Bound states of Li⁺: response to nuclear charge, repulsion and spin

Problem

Two nonrelativistic electrons move around a fixed point nucleus of charge Z. In atomic units (bohr, hartree),

H = h₁ + h₂ + λ/r₁₂,  h = −∇²/2 − Z/r,

where λ > 0 is the strength of the repulsion. The reference system is Li⁺ (Z = 3, λ = 1) in a spin triplet. Show that it has infinitely many bound states. Then predict, first by reasoning and then by calculation, how the radius and binding energy of an outer p orbital respond, and whether the infinite series survives, under each separate change:

1. Z is raised to 4.
2. λ is raised to 2.
3. Z is lowered to 1.1, and then to 1.
4. The triplet is replaced by a singlet.

Solution

Threshold and trial states

By the Hunziker–van Winter–Zhislin (HVZ) theorem, the essential spectrum starts, for either spin, at the ground energy E_th = −Z²/2 of the one-electron ion, whose orbital is φ = (Z³/π)^(1/2) e^(−Zr). Take a real normalised p orbital u = w(r)Y₁₀/r, orthogonal to φ by symmetry, and form

Ψ = [φ(1)u(2) ± u(1)φ(2)]/√2.

Upper signs refer to the singlet, lower signs to the triplet. Then

⟨H⟩ − E_th = T − Z⟨1/r⟩ + λ(J ± K),

with T = ∫(w′²/2 + w²/r²) dr and ⟨1/r⟩ = ∫(w²/r) dr. J is the Coulomb integral of φ² with u², and K that of φu with itself; K ≥ 0 because the Coulomb kernel is positive definite.

By Newton's shell theorem, the cloud φ² has the potential 1/r − (Z + 1/r)e^(−2Zr). Hence J = ⟨1/r⟩ − P, where P = ∫w²(Z + 1/r)e^(−2Zr) dr > 0. Scaling a fixed shape, w(r) = R^(−1/2) g(r/R), gives T = a/R² and ⟨1/r⟩ = b/R with a, b > 0. With q = Z − λ, the trial binding energy B = E_th − ⟨H⟩ is

B = bq/R − a/R² + λ(P ∓ K).  (1)

The infinite series

For the triplet, B ≥ q⟨1/r⟩ − T. Choose g(s) = √2 sin[π(s − 1)] for 1 < s < 2 and zero elsewhere, so that a = 5.40 and b = 0.677. For q > 0 the bound is positive when R > a/(bq), which is 3.99 bohr in Li⁺.

Take such a radius R₀ and the shells R = 2ᵏR₀, k = 0, 1, 2, … They do not overlap, so q⟨1/r⟩ − T has no cross terms and is positive on every normalised combination. Since Ψ is linear in u, ⟨H⟩ < E_th on subspaces of arbitrarily large dimension. The min–max principle gives infinitely many eigenvalues below E_th. They are bounded below and, by HVZ, discrete, so they accumulate at E_th. For λ = 1, the condition q > 0 is Zhislin's condition N < Z + 1 with N = 2 electrons.

Prediction by reasoning

Without P and K, expression (1) peaks at

R* = 2a/(bq),  B* = b²q²/(4a).

For any fixed shape, the radius scales as 1/q and the binding as q².

1. The net charge q rises from 2 to 3. The radius shrinks by the factor 2/3 and the binding grows by 9/4. The series survives.

2. The threshold stays fixed while q falls to 1. The radius doubles and the binding drops to a quarter. The series survives, as it does for every λ < Z.

3. At q = 0.1 the radius grows by the factor 20 and the binding is multiplied by 0.0025. The series survives for every Z > 1. At Z = 1 the 1/R attraction vanishes and the shell argument gives no bound state.

4. Here q is unchanged, so R* and B* are too. Exchange lowers B by 2λK at fixed R; since K arises from the overlap of u with the compact ion, expect a small fractional loss. The series survives. If u vanishes for r < R₀, the inequality

2|u(1)φ(2)u(2)φ(1)| ≤ u(1)²φ(2)² + u(2)²φ(1)²

and Newton's theorem give K ≤ ε⟨1/r⟩, where ε is the weight of φ² beyond R₀. As R₀ grows, ε → 0, and the shell argument holds with q − λε > 0 replacing q.

Calculation

Take w = [4/(3R⁵)]^(1/2) r² e^(−r/R). Then a = b = 1/2, R* = 2/q and B* = q²/8. The dipole term of 1/r₁₂ gives

K = (1/3)∬f(r)f(r′)(r_min/r_max²) dr dr′,  f = 2Z^(3/2) r e^(−Zr) w,

where r_min and r_max are the smaller and larger of r and r′. With x = ZR, the integrals are

P = (3x + 1)/[2R(1 + x)⁵],  K = 28x³/[3R(1 + x)⁷].

Both fall as R⁻⁵ at large R. Maximising (1) numerically gives, in bohr and hartree:

Case | R* | R | B* | B | B/B(reference)
Reference | 1 | 0.926 | 0.500 | 0.523 | 1
Change 1 | 0.667 | 0.626 | 1.125 | 1.169 | 2.24
Change 2 | 2 | 1.89 | 0.125 | 0.128 | 0.245
Change 3 | 20 | 19.9 | 0.00125 | 0.00125 | 0.00239
Change 4 | 1 | 1.03 | 0.500 | 0.490 | 0.937

By the Rayleigh–Ritz principle, each B is a lower bound on the binding energy of the lowest odd-parity state of that spin; the tabulated responses are those of these bounds.

All predicted signs hold. For changes 1 to 3, the binding ratios lie below the q² predictions by at most 4.3%. For change 4, the estimate 2λK at R* is 0.0308 hartree, while the optimised loss is 0.0331 hartree, less than a tenth of the reference binding.

The plot below shows the trial binding (1) against the radius for the five tabulated cases, each at its own fixed Z and λ and scaled by its own B* = q²/8 and R* = 2/q. Although the binding energies range from 0.00125 to 1.169 hartree, all the curves peak close to R = R*, B = B*, so the net charge q sets most of the response. The triplets lie above the curve without P and K, with change 3 (Z = 1.1) indistinguishable from it, while exchange pushes the singlet below it and moves its peak to a larger radius.

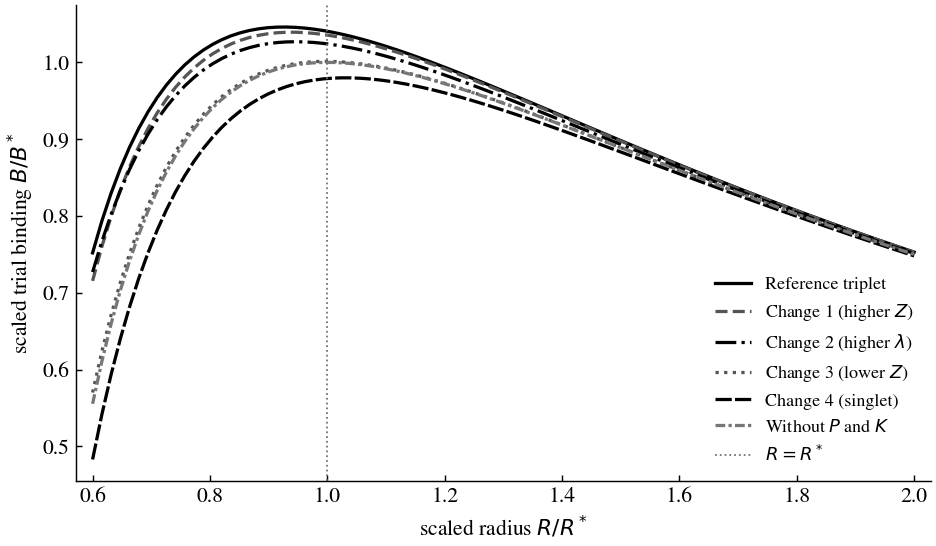

At Z = λ = 1, R²P < 3R/[2(1 + R)⁴] ≤ 0.158 and R²K ≤ 0.0783, the maxima lying at R = 1/3 and R = 4/3. Their sum is below 1/2, so B < 0 for every R and either spin. This trial family gives no binding for H⁻, and an upper bound above E_th leaves the existence of a bound state undecided.